Open-boundary path deficit in small devices: the 3 × 3 × 2 model

STATEMENT

An insulating barrier is divided into n layers, each an open square array of L × L cells. A shortest path has one cell in each layer, and each step to the next layer changes either lateral coordinate by −1, 0 or +1. The number of shortest paths is

N_open(L, n) = [1ᵀ T^(n−1) 1]².

Here T is the L × L tridiagonal matrix whose entries on the diagonal and on the two neighbouring diagonals are 1, and 1 is the column of L ones. With periodic lateral boundaries and L ≥ 3 the number is

N_per(L, n) = 9^(n−1) L².

For two layers and L ≥ 2 the open count is

N_open(L, 2) = (3L − 2)²,

and for L ≥ 3 the periodic count is 9L². The difference is the path deficit, 9L² − (3L − 2)² = 12L − 4.

The smallest model with nine distinct periodic neighbours and a deficit has L = 3 and n = 2. It has 49 open paths and 81 periodic paths, a ratio of 0.605.

If each cell is defective independently with probability p, the breakdown probability satisfies F/pⁿ → N as p → 0, where N is the path count for the chosen boundary. The deficit therefore lowers the leading coefficient of early failure.

CONVENTIONS

Layer 1 touches the lower electrode and layer n the upper one. Two cells are neighbours if they differ and each of their three coordinates differs by at most 1. Breakdown means that a chain of neighbouring defective cells joins layer 1 to layer n. A path is counted once, from bottom to top. An open boundary has no cells beyond the edges of the array. A periodic boundary identifies lateral coordinate L + 1 with 1 and coordinate 0 with L. The probability that a cell is sound is q = 1 − p.

The condition L ≥ 3 in the periodic count makes the coordinates x − 1, x and x + 1 distinct after wrapping. At L = 2 the first and the last coincide, so a cell has fewer than nine distinct neighbours in the next layer. At n = 1 no step is taken and both boundaries give L² paths. Hence L = 3, n = 2 is the smallest case in which the two formulas can be compared and differ.

THE SMALLEST MODEL: COUNTING

In each layer of the 3 × 3 array there are four corner cells, four side cells and one centre cell. With open boundaries a corner cell has 4 neighbours in the other layer, a side cell has 6 and the centre has 9. Summing over the cells of layer 1 gives

N_open(3, 2) = 4·4 + 4·6 + 9 = 49.

With periodic boundaries each of the 9 cells has 9 neighbours in the other layer, which gives 81.

The same open count follows from one lateral direction at a time. The matrix is

T = [1 1 0; 1 1 1; 0 1 1],

with row sums 2, 3 and 2. Thus 1ᵀT1 = 7, and its square is 49.

THE SMALLEST ARRAY: ANY NUMBER OF LAYERS

The 3 × 3 matrix T has the eigenvalues 1 + √2, 1 and 1 − √2. The normalised eigenvectors are

v₊ = (1, √2, 1)/2,
v₀ = (1, 0, −1)/√2,
v₋ = (1, −√2, 1)/2.

The components of v₀ sum to zero, so it does not contribute to the count. For the other two vectors the squared sum of components is

(1 ± 1/√2)² = 3/2 ± √2 = (1 ± √2)²/2.

Multiplication by the corresponding eigenvalue to the power n − 1 gives the closed form

W(3, n) = 1ᵀT^(n−1)1 = [(1 + √2)^(n+1) + (1 − √2)^(n+1)]/2,

and N_open(3, n) = W(3, n)². The first values are:

n = 1: W = 3; open 9; periodic 9; ratio 1.
n = 2: W = 7; open 49; periodic 81; ratio 0.605.
n = 3: W = 17; open 289; periodic 729; ratio 0.396.
n = 4: W = 41; open 1681; periodic 6561; ratio 0.256.

Since |1 − √2| < 1 + √2, the first term dominates as n → ∞. Each further layer then multiplies the open count by a factor that tends to (1 + √2)² = 5.83, whereas it multiplies the periodic count by 9. At fixed L = 3 the ratio of open to periodic paths therefore tends to zero with growing n.

THE SMALLEST MODEL: EXACT BREAKDOWN PROBABILITY

For n = 2, any chain that joins the electrodes contains a step between the two layers. The two defective cells of this step form a shortest path by themselves. Breakdown thus occurs if and only if at least one shortest path has both cells defective.

Periodic boundaries. Every cell of layer 1 neighbours every cell of layer 2. Breakdown requires at least one defect in each layer, so

F_per = (1 − q⁹)².

Open boundaries. Fix the defects of layer 1 and call a cell of layer 2 covered if it neighbours at least one of them. The device survives if all covered cells are sound. With c covered cells this has probability q^c. The configurations of layer 1 fall into five groups.

(a) The centre is defective. All 9 cells are covered, whatever the other cells do. The contribution is

S_a = p q⁹.

(b) The centre and all four side cells are sound. No defective corner covers 0 cells, and one covers 4. Two corners on a common side cover 6, and two opposite corners cover 7. Three corners cover 8, and four cover 9. With their multiplicities these cases give

S_b = q⁹ + 4p q¹² + 4p² q¹³ + 2p² q¹⁴ + 4p³ q¹⁴ + p⁴ q¹⁴.

(c) The centre is sound and one side cell is defective. This cell covers 6 cells and leaves the opposite row of three. Zero, one or two defective corners in that opposite row raise the covered number to 6, 8 or 9. The other two corners are free. The contribution is

S_c = 4p q¹² + 8p² q¹³ + 4p³ q¹³.

(d) The centre is sound and two side cells that share a corner are defective, with the other two side cells sound. They leave the corner opposite to the shared one uncovered. It becomes covered if the corner cell of layer 1 at that position is defective. The contribution is

S_d = 4p² q¹² + 4p³ q¹².

(e) The centre is sound, and two opposite, three or four side cells are defective. All 9 cells are covered, and

S_e = 2p² q¹² + 4p³ q¹¹ + p⁴ q¹⁰.

The groups exclude one another and exhaust all configurations, so

F_open = 1 − (S_a + S_b + S_c + S_d + S_e).

Expansion at small p cancels the constant and the linear term. The coefficient of p² is 49, equal to the number of open shortest paths. For F_per the coefficient is 81.

Numerical values of the two closed forms are:

p = 0.1: F_open = 0.291; F_per = 0.375; ratio 0.777.
p = 0.01: F_open = 0.00466; F_per = 0.00748; ratio 0.624.
p = 0.001: F_open = 4.88 × 10⁻⁵; F_per = 8.04 × 10⁻⁵; ratio 0.607.

Over these three values the ratio decreases with p towards its limit 0.605, the ratio of the path counts.

The plot below shows F/p² against p for both boundaries at L = 3 and n = 2, with the path counts as horizontal lines. Towards small p the curves level off at 49 for the open and 81 for the periodic boundary. With growing p both fall below these counts and draw together, until they meet at p = 1.

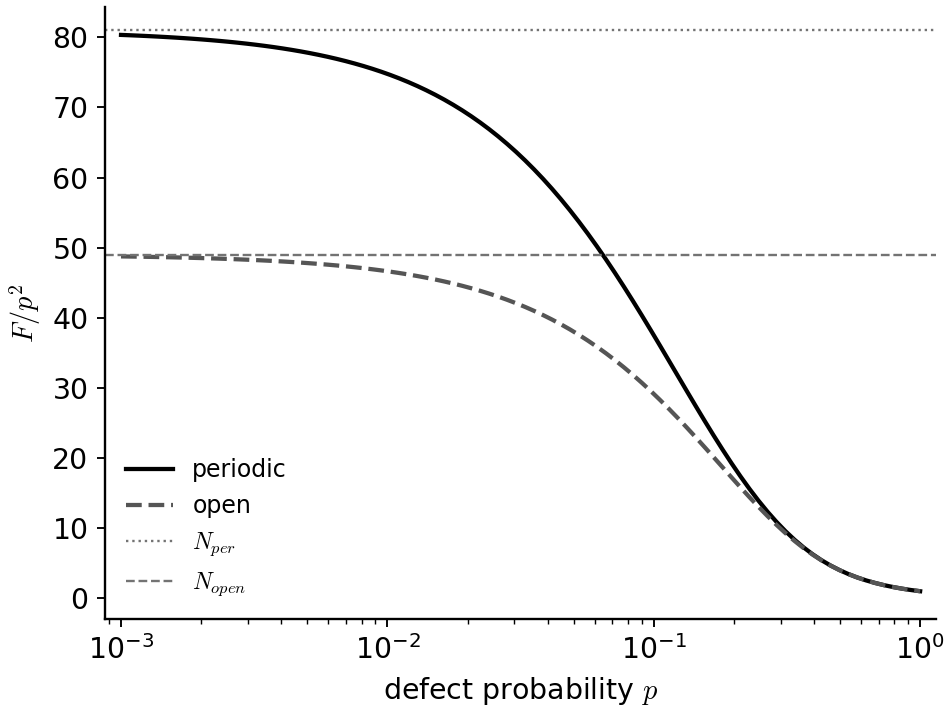

PROOF OF THE GENERAL STATEMENT

Counting. Write the lateral coordinates of the path in layer k as (x_k, y_k). The conditions |x_(k+1) − x_k| ≤ 1 and |y_(k+1) − y_k| ≤ 1 are independent, as are the bounds 1 ≤ x_k ≤ L and 1 ≤ y_k ≤ L. The number of paths is therefore the product of the numbers of allowed x sequences and y sequences. These numbers are equal. Call each W(L, n).

The entry T_ab is 1 if a step from a to b is allowed, and 0 otherwise. By the rule for matrix products, the (a, b) entry of T^(n−1) is the number of allowed sequences of n − 1 steps from a to b. Summing over both ends gives W(L, n) = 1ᵀT^(n−1)1, and squaring gives N_open.

Two layers. For L ≥ 2 the matrix T has L ones on its diagonal and L − 1 on each neighbouring diagonal. Their sum is L + 2(L − 1) = 3L − 2.

Three layers. Since T is symmetric, 1ᵀT²1 is the sum of its squared row sums. Two rows sum to 2 and L − 2 rows to 3, so W(L, 3) = 8 + 9(L − 2) = 9L − 10. At L = 3 this is 17, as in the list above.

Periodic boundaries. Every coordinate has three successors, so one direction has 3^(n−1) L sequences. Squaring gives 9^(n−1) L². An open boundary removes every sequence that crosses an edge. For n ≥ 2 at least one is removed, because the first step from x = 1 to x = 0 is forbidden. Hence N_open < N_per for every L ≥ 3 and n ≥ 2.

Closed form for any L. The eigenvalues of T are λ_k = 1 + 2 cos θ_k with θ_k = kπ/(L + 1) and k = 1, …, L. The normalised eigenvectors have components √(2/(L + 1)) sin(jθ_k). The sum of sin(jθ_k) over j = 1, …, L vanishes for even k and equals cot(θ_k/2) for odd k. Therefore

W(L, n) = [2/(L + 1)] Σ_(k odd) cot²(θ_k/2) λ_k^(n−1).

For L = 3 the terms k = 1 and k = 3 have cot(θ_k/2) = √2 + 1 and √2 − 1. They reproduce the two terms of the closed form for the smallest array.

Breakdown. Along a chain of neighbours the layer number changes by at most 1 per step, so a joining chain has a cell in every layer. Fewer than n defects cannot cause breakdown. Exactly n defects cause it if and only if they form a shortest path, and different paths are different sets of cells. In a device of M = nL² cells the lowest term of F is thus N pⁿ q^(M−n), and all other terms contain at least n + 1 factors p. Division by pⁿ and the limit p → 0 give N.

APPLICATION TO A 12 nm JUNCTION

Take a model Al₂O₃ tunnel junction with a square area of edge 12 nm. The cells are cubes of assumed edge 1 nm, and the barrier has an assumed 2 layers. Then L = 12, and the counts are

N_open = (3L − 2)² = 1156,
N_per = 9L² = 1296.

The open edges remove 140 paths, a fraction 10.8 % of the periodic count. In general the fraction for two layers is

1 − N_open/N_per = 4/(3L) − 4/(9L²),

which tends to zero as L → ∞. At L = 3 it is 39.5 %.

Lifetime. Let the defect probability grow with stress time t as p = (t/τ)^α, with the same τ and α for both boundaries. At equal breakdown probability F → 0 the relation F = N pⁿ gives

t_open/t_per → (N_per/N_open)^(1/(nα)).

For the model junction and an assumed α = 0.4 this ratio is 1.15. The periodic count thus predicts too short an early lifetime for the open model.

Area scaling. Four separate open L × L devices with two layers have 4(3L − 2)² paths in total. One open 2L × 2L device has (6L − 2)². The difference, 12(2L − 1), is the number of paths that cross the seams between the four blocks. At equal p → 0, the large device thus has a higher leading failure probability than the four separate ones together, although the total area is the same.